# The 180-degree rule at a graphite–diamond–liquid triple point

## Problem

I consider a one-component model of carbon with three phases, numbered 1 (graphite), 2 (diamond) and 3 (liquid). Each phase has a molar Gibbs energy $G_i(T,p)$, a molar entropy $s_i=-\partial G_i/\partial T$ and a molar volume $v_i=\partial G_i/\partial p$. I assume that each $G_i$ is defined in a full neighbourhood of the triple point, including the part where that phase is metastable. The stable phase at given $T$ and $p$ is the one with the lowest $G_i$, and I call the set of states where a phase is stable its field.

For the volume of graphite I start from the compiled room-temperature lattice constants $a=$ 2.461 Å (Wikipedia) and $c=$ 6.7076 Å (Lebedeva 2016), with four atoms in the hexagonal cell of the AB stacking. All entries of the following table are assumed parameters, so the results belong to the model and are not measured properties of carbon.

| Assumed parameter | Value |
|---|---|
| Triple-point temperature $T_t$ | 4500 K |
| Triple-point pressure $p_t$ | 12 GPa |
| Graphite volume at the triple point divided by its room-temperature volume, $f$ | 0.85 |
| Molar volume of diamond, $v_2$ | 3.5 cm³/mol |
| Molar volume of the liquid, $v_3$ | 4.2 cm³/mol |
| Melting entropy of graphite, $s_3-s_1$ | 20 J/(mol K) |
| Slope $dp/dT$ of the graphite–diamond line | 2.5 MPa/K |

I also assume that the $s_i$ and $v_i$ are constant over the range of states considered, and I call this the planar model. The tasks are these.

**(a)** Find the entropy and volume jumps across all three coexistence lines, the latent heats, and the slopes of the two melting lines.

**(b)** Show that each field opens by less than 180° at the triple point and that the metastable extension of each line enters the field of the third phase. Find which half of each line is stable.

**(c)** Compute the three opening angles on a diagram where 1 K is drawn as long as 10 MPa, and on one where it is drawn as long as 1 MPa.

**(d)** Locate all crossings of two Gibbs energies on the isobars 0.3 GPa below and above the triple point. At each crossing find the Gibbs energy of the third phase relative to the coexisting pair.

**(e)** A proposed sketch keeps the stable graphite–diamond and graphite–liquid lines of the model, but draws the stable melting line of diamond toward higher temperature with a slope of 1.5 MPa/K. Decide whether it is thermodynamically possible.

## Solution

### Conventions and coexistence lines

I put temperature on the horizontal axis and pressure on the vertical axis, and measure both from the triple point: $x=T-T_t$ and $y=p-p_t$. All three Gibbs energies have the same value $G_t$ at the origin. Integrating $dG_i=-s_i\,dT+v_i\,dp$ with constant coefficients gives three planes,

$$G_i=G_t-s_i\,x+v_i\,y. \tag{1}$$

Throughout, $(i,j,k)$ stands for one of the cyclic orders $(1,2,3)$, $(2,3,1)$, $(3,1,2)$. I define the jumps for the transition $i\to j$ as $\Delta s_{ij}=s_j-s_i$ and $\Delta v_{ij}=v_j-v_i$. Subtracting two of the planes gives

$$G_j-G_i=-\Delta s_{ij}\,x+\Delta v_{ij}\,y. \tag{2}$$

Phases $i$ and $j$ coexist where this difference vanishes. That is a straight line through the origin, and for $\Delta v_{ij}\neq0$ its slope is given by the Clausius–Clapeyron relation,

$$m_{ij}=\frac{dp}{dT}=\frac{\Delta s_{ij}}{\Delta v_{ij}}. \tag{3}$$

Equation (2) does not involve the third phase, so the line continues through the triple point in both directions. I have to compare with the third Gibbs energy to find out which half is stable.

### (a) Jumps and slopes

Entropy and volume are functions of state, so their changes around the cycle $1\to2\to3\to1$ cancel term by term:

$$\Delta s_{12}+\Delta s_{23}+\Delta s_{31}=0,\qquad \Delta v_{12}+\Delta v_{23}+\Delta v_{31}=0. \tag{4}$$

With (3) the first sum becomes $m_{12}\Delta v_{12}+m_{23}\Delta v_{23}+m_{31}\Delta v_{31}=0$. I eliminate $\Delta v_{23}$ with the second sum and obtain the slope of the diamond melting line from the other two lines:

$$m_{23}=\frac{m_{12}\,\Delta v_{12}+m_{31}\,\Delta v_{31}}{\Delta v_{12}+\Delta v_{31}}. \tag{5}$$

The hexagonal cell has the volume $\tfrac{\sqrt3}{2}a^2c$, which gives 8.796 Å³ per atom. Multiplying by the Avogadro constant, I get a room-temperature molar volume of 5.297 cm³/mol. With the assumed factor $f$, the graphite of the model has $v_1=$ 4.502 cm³/mol at the triple point.

The volume jumps now follow by subtraction. For the entropy jumps I use the unit identity 1 MPa cm³ = 1 J. Equation (3) applied to the graphite–diamond line gives

$\Delta s_{12}=m_{12}\Delta v_{12}=$ (2.5 MPa/K) × (−1.002 cm³/mol) = −2.506 J/(mol K).

The step $3\to1$ is the freezing of the liquid to graphite, so $\Delta s_{31}$ is minus the assumed melting entropy. The first sum in (4) then fixes $\Delta s_{23}$. At coexistence the Gibbs energies are equal, so the enthalpy jump, which is the latent heat, is $T_t\Delta s_{ij}$.

| Transition | $\Delta v_{ij}$ (cm³/mol) | $\Delta s_{ij}$ (J/(mol K)) | $T_t\Delta s_{ij}$ (kJ/mol) |
|---|---|---|---|
| graphite → diamond (12) | -1.002 | -2.51 | -11.3 |
| diamond → liquid (23) | 0.700 | 22.51 | 101.3 |
| liquid → graphite (31) | 0.302 | -20.00 | -90.0 |

From (3) the melting line of graphite has the slope $m_{31}=$ **−66.2 MPa/K**, and from (5) that of diamond has the slope $m_{23}=$ **32.2 MPa/K**. The signs differ because the liquid of the model has a higher entropy than both solids, while its volume lies between theirs.

### (b) The rule

**The determinant.** I represent each phase by the point $(s_i,v_i)$ in the entropy–volume plane. Twice the signed area of the triangle formed by the three points is

$$D=\Delta s_{ij}\,\Delta v_{jk}-\Delta v_{ij}\,\Delta s_{jk}. \tag{6}$$

To see that $D$ is the same for all three cyclic orders, I insert $\Delta s_{ij}=-\Delta s_{jk}-\Delta s_{ki}$ and the corresponding expression for $\Delta v_{ij}$ from (4). The products $\Delta s_{jk}\Delta v_{jk}$ cancel and leave $\Delta s_{jk}\Delta v_{ki}-\Delta v_{jk}\Delta s_{ki}$, which is (6) with the indices advanced by one place.

I take as a premise that the three points are not collinear, so that $D\neq0$. For finite slopes $D=\Delta v_{12}\Delta v_{23}(m_{12}-m_{23})$, so the premise says that the lines cross at the triple point without being tangent. Exchanging two labels reverses the sign of the area, and I can therefore number the phases so that $D>0$. The numbering I have chosen already does this, since the table gives

$D=\Delta s_{12}\Delta v_{23}-\Delta v_{12}\Delta s_{23}=$ 20.80 J cm³/(mol² K).

**The stable half of a line.** By (2), the coexistence line of $i$ and $j$ consists of the points

$$(x,y)=\lambda\,\mathbf t_{ij},\qquad \mathbf t_{ij}=(\Delta v_{ij},\,\Delta s_{ij}).$$

If the parameter $\lambda$ is measured in K mol/cm³, then $x$ comes out in K and $y$ in MPa. I evaluate the Gibbs energy of the third phase on this line by applying (2) to the pair $j,k$:

$$G_k-G_j=\lambda\left(-\Delta s_{jk}\,\Delta v_{ij}+\Delta v_{jk}\,\Delta s_{ij}\right)=\lambda D. \tag{7}$$

For $\lambda>0$ the third phase lies above the coexisting pair, and the coexistence is stable. For $\lambda<0$ it lies below, and the coexistence is metastable. Thus $\mathbf t_{ij}$ points along the stable half of the line and $-\mathbf t_{ij}$ along its metastable extension.

The signs in the table now give the layout of the diagram. The stable graphite–diamond line leaves the triple point toward lower $T$ and lower $p$. The stable diamond melting line leaves toward higher $T$ and higher $p$, and the stable graphite melting line toward higher $T$ and lower $p$.

**The field of a phase.** Phase $j$ takes part in the two lines with directions $\mathbf t_{ij}$ and $\mathbf t_{jk}$. These vectors are linearly independent because $D\neq0$, so I can write any state uniquely as

$$(x,y)=A\,\mathbf t_{ij}+B\,\mathbf t_{jk}.$$

The difference $G_k-G_j$ is linear in $(x,y)$, vanishes along $\mathbf t_{jk}$, and is given by (7) along $\mathbf t_{ij}$. The difference $G_i-G_j$ vanishes along $\mathbf t_{ij}$. Along $\mathbf t_{jk}$ it equals $G_i-G_k$, which is given by (7) with the indices advanced. Hence

$$G_k-G_j=A\,D,\qquad G_i-G_j=B\,D. \tag{8}$$

Phase $j$ lies below both competitors if and only if $A>0$ and $B>0$. Its field is therefore the wedge of positive combinations of two independent vectors. Such a wedge is the intersection of two half-planes with different boundary lines, and its opening angle obeys

$$0<\theta_j<180^\circ. \tag{9}$$

**The metastable extension.** The two sums in (4) are the two components of one vector equation,

$$\mathbf t_{12}+\mathbf t_{23}+\mathbf t_{31}=0. \tag{10}$$

The extension of the line between $k$ and $i$ thus has the direction $-\mathbf t_{ki}=\mathbf t_{ij}+\mathbf t_{jk}$. Its points have $A=B>0$, so by (8) they lie strictly inside the field of the third phase $j$. In the model, the graphite–diamond line continues into the liquid field, the diamond melting line into the graphite field, and the graphite melting line into the diamond field.

**The connection with concavity.** The equilibrium Gibbs energy is $G=\min_i G_i$. For two states $P$ and $Q$ and a weight $0\le w\le1$, each plane satisfies

$$G_i\big(wP+(1-w)Q\big)=wG_i(P)+(1-w)G_i(Q)\ge wG(P)+(1-w)G(Q).$$

Taking the minimum over $i$ on the left shows that $G$ is concave. Conversely, suppose that a diagram assigns a sector to each phase and that the function $G$ pieced together from the three planes is concave. Each $G_i$ is a tangent plane of $G$ in its own sector, and a concave function lies nowhere above a tangent plane. Then $G\le G_i$ for all $i$, and since $G$ equals one of the planes at every point, it is their minimum. Concavity of $G$, together with $D\neq0$, therefore implies (9) and the rule for the extensions.

### (c) The opening angles

An angle between a temperature direction and a pressure direction needs a choice of scale. I plot $x$ horizontally and $y/\kappa$ vertically, where $\kappa$ is the pressure interval per kelvin of equal drawn length. The stable rays then point along $(\Delta v_{ij},\,\Delta s_{ij}/\kappa)$.

The two rays that bound phase $j$ have the scalar product $\Delta v_{ij}\Delta v_{jk}+\Delta s_{ij}\Delta s_{jk}/\kappa^2$, and their cross product has the magnitude $D/\kappa$. The ratio of the two is the cotangent of the angle between the rays:

$$\cot\theta_j=\frac{\kappa\,\Delta v_{ij}\Delta v_{jk}+\Delta s_{ij}\Delta s_{jk}/\kappa}{D}. \tag{11}$$

For diamond at $\kappa=$ 10 MPa/K, the volume term in the numerator is −7.02 J cm³/(mol² K) and the entropy term is −5.64 J cm³/(mol² K). The units cancel against those of $D$, leaving $\cot\theta_2=$ −0.608 and $\theta_2=$ 121.3°. The other angles follow in the same way.

| Field | Angle at $\kappa=$ 10 MPa/K | Angle at $\kappa=$ 1 MPa/K |
|---|---|---|
| graphite, $\theta_1$ | 84.6° | 22.7° |
| diamond, $\theta_2$ | 121.3° | 160.0° |
| liquid, $\theta_3$ | 154.1° | 177.4° |

By (10) the three ray vectors, placed head to tail, close into a triangle. The $\theta_j$ are its exterior angles, so each column adds up to 360° before rounding.

The angles depend on the scale, but (11) is finite for every finite positive $\kappa$, so (9) holds on every such diagram. Since $\Delta s_{23}\Delta s_{31}<0$, the cotangent of the liquid angle tends to $-\infty$ as $\kappa\to0$, and $\theta_3$ approaches 180°. No smaller bound can therefore hold for all scales.

The opening angle $\theta_j$ of each field, calculated from (11), is plotted against the scale $\kappa$, with the entropy and volume jumps held at their values from (a). The diamond and liquid angles approach the upper bound in (9) at small $\kappa$, and the diamond and graphite angles approach it at large $\kappa$, while in each case the remaining field narrows toward zero opening. None of the three curves reaches the bound.

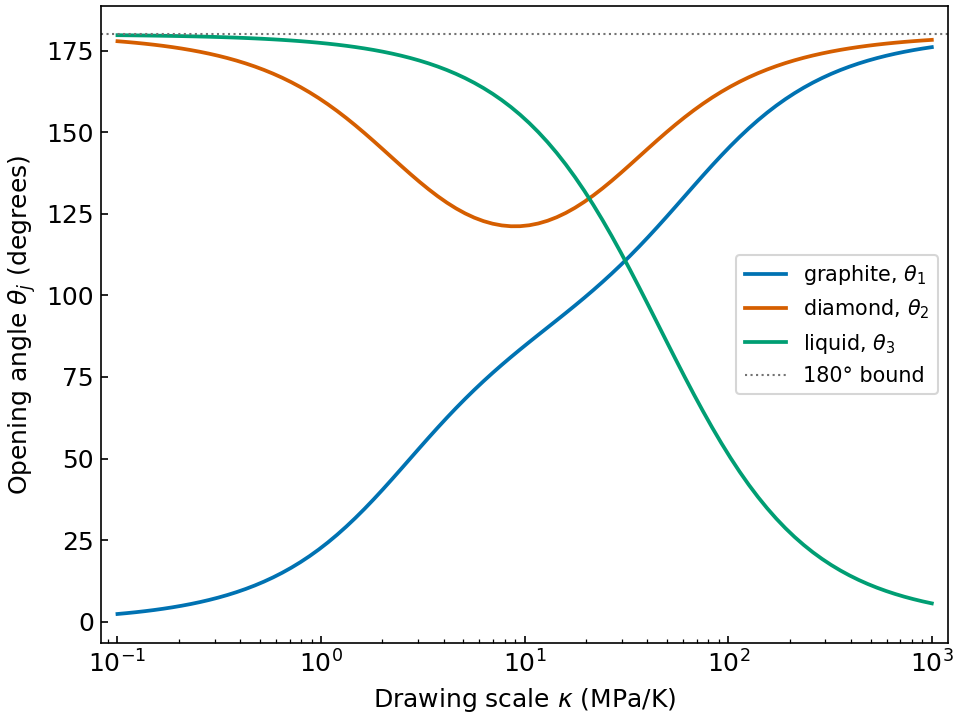

To locate the extensions at $\kappa=$ 10 MPa/K, I measure the direction $\varphi$ of each ray counterclockwise from the positive temperature axis. It satisfies $\tan\varphi_{ij}=m_{ij}/\kappa$, with the quadrant fixed by the signs of $\mathbf t_{ij}$.

| Line | Stable ray | Metastable extension |
|---|---|---|
| diamond–liquid | 72.7° | 252.7° |
| graphite–diamond | 194.0° | 14.0° |
| graphite–liquid | 278.6° | 98.6° |

The diamond field runs from 72.7° to 194.0° and contains the extension of the graphite–liquid line. The graphite field runs from there to 278.6° and contains the extension of the diamond–liquid line. The liquid fills the remaining sector, which includes the positive temperature axis and the extension of the graphite–diamond line.

### (d) Two isobars

On an isobar $y$ is fixed, so the line between $i$ and $j$ is met at $\lambda=y/\Delta s_{ij}$. The crossing temperature and, by (7), the relative Gibbs energy of the third phase are

$$T_{ij}=T_t+\frac{y}{m_{ij}},\qquad G_k-G_j=\frac{y\,D}{\Delta s_{ij}}. \tag{12}$$

For the melting of diamond on the lower isobar, $y=$ -300 MPa gives $\lambda=$ −13.3 K mol/cm³. Multiplying by $D$, I find $G_1-G_2=$ −277 J/mol. Graphite lies below both diamond and the liquid there, so this crossing is metastable. The six crossings are as follows.

| $p$ (GPa) | Coexisting pair | $T_{ij}$ (K) | Third phase | $G_k-G_j$ (kJ/mol) | Coexistence |
|---|---|---|---|---|---|
| 11.7 | graphite–diamond | 4380.0 | liquid | 2.49 | stable |
| 11.7 | diamond–liquid | 4490.7 | graphite | −0.277 | metastable |
| 11.7 | graphite–liquid | 4504.5 | diamond | 0.312 | stable |
| 12.3 | graphite–liquid | 4495.5 | diamond | −0.312 | metastable |
| 12.3 | diamond–liquid | 4509.3 | graphite | 0.277 | stable |
| 12.3 | graphite–diamond | 4620.0 | liquid | −2.49 | metastable |

Heating in equilibrium along the lower isobar takes the model from diamond to graphite and then to the liquid. Along the upper isobar diamond melts directly. Each pair changes its status between the two isobars, because the Gibbs energy difference in (12) is odd in $y$.

Subtracting the two melting temperatures and using (6), I obtain

$$T_{31}-T_{23}=y\left(\frac{\Delta v_{31}}{\Delta s_{31}}-\frac{\Delta v_{23}}{\Delta s_{23}}\right)=\frac{y\,D}{\Delta s_{23}\,\Delta s_{31}}.$$

On the lower isobar this is 13.9 K, and on the upper one it has the opposite sign. On both isobars, therefore, the solid that melts metastably does so at a lower temperature than the solid that melts stably.

### (e) The proposed sketch

I write $m'$ for the proposed slope of 1.5 MPa/K. At $\kappa=$ 10 MPa/K the proposed ray has the direction 8.5°. The diamond field would reach from there to the graphite–diamond ray at 194.0°, an opening of **185.5°**. This violates (9), so the sketch is impossible.

To find the thermodynamic contradiction behind the angle, I ask which jumps the three slopes would require. By (3) and (4), the triple $(\Delta v_{12},\Delta v_{23},\Delta v_{31})$ is orthogonal both to $(1,1,1)$ and to $(m_{12},m_{23},m_{31})$. It is thus parallel to their cross product:

$$\Delta v_{12}:\Delta v_{23}:\Delta v_{31}=(m_{23}-m_{31}):(m_{31}-m_{12}):(m_{12}-m_{23}). \tag{13}$$

Any three distinct finite slopes can therefore satisfy the sum rules, and they fix the jumps up to one common factor. The restriction lies in which halves of the lines are stable.

I keep $\Delta v_{12}$ at its model value and put $m_{23}=m'$ in (13). This gives $\Delta v_{31}=$ −0.0148 cm³/mol, and (3) then gives a melting entropy of graphite of $s_3-s_1=$ −0.980 J/(mol K). The sketch has graphite melting on heating below the triple-point pressure. The entropy would fall at that transition, so $\partial G/\partial T=-s$ would jump upward, which contradicts concavity.

No other common factor repairs the sketch. By (7) the stable rays are the three vectors $\mathbf t_{ij}$ if $D>0$, and their three negatives if $D<0$. Both melting lines of the sketch run toward higher temperature, so $\Delta v_{23}$ and $\Delta v_{31}$ must have the same sign. Equation (13) gives them opposite signs, since $m_{31}<m_{12}$ and $m'<m_{12}$.

With the other two stable rays held in place, (10) requires the stable diamond melting line to lie strictly between their extensions, that is, between 14.0° and 98.6° on this diagram. It may run toward higher temperature with a slope above 2.5 MPa/K, vertically upward, or toward lower temperature with a slope below −66.2 MPa/K. The slope found in (a) belongs to the first of these cases.

### Range of validity

The rule itself does not need constant entropies and volumes. Let each $G_i$ be continuously differentiable near the triple point, and let $s_i$, $v_i$ and $D\neq0$ be the values at that point. The gradient of $G_j-G_i$ is then nonzero there, and the implicit function theorem gives a coexistence curve $(x,y)=\lambda\,\mathbf t_{ij}+o(\lambda)$. Along this curve (7) becomes $G_k-G_j=\lambda D+o(\lambda)$, which has the sign of $\lambda D$ for sufficiently small $|\lambda|$. The extensions therefore still enter the third field, and (9) and (11) hold for the angles between the tangents at the triple point. The temperatures and Gibbs energy differences in (d), taken at a finite distance, rest on the planar model.

The premise $D\neq0$ is needed for the strict inequality. If the three points $(s_i,v_i)$ are distinct but collinear, the middle one is a weighted mean of the outer two. By (1) its plane is the same weighted mean of their planes, and so it is nowhere lower than both. In the planar model its field then has zero opening, and each of the other two phases occupies 180°.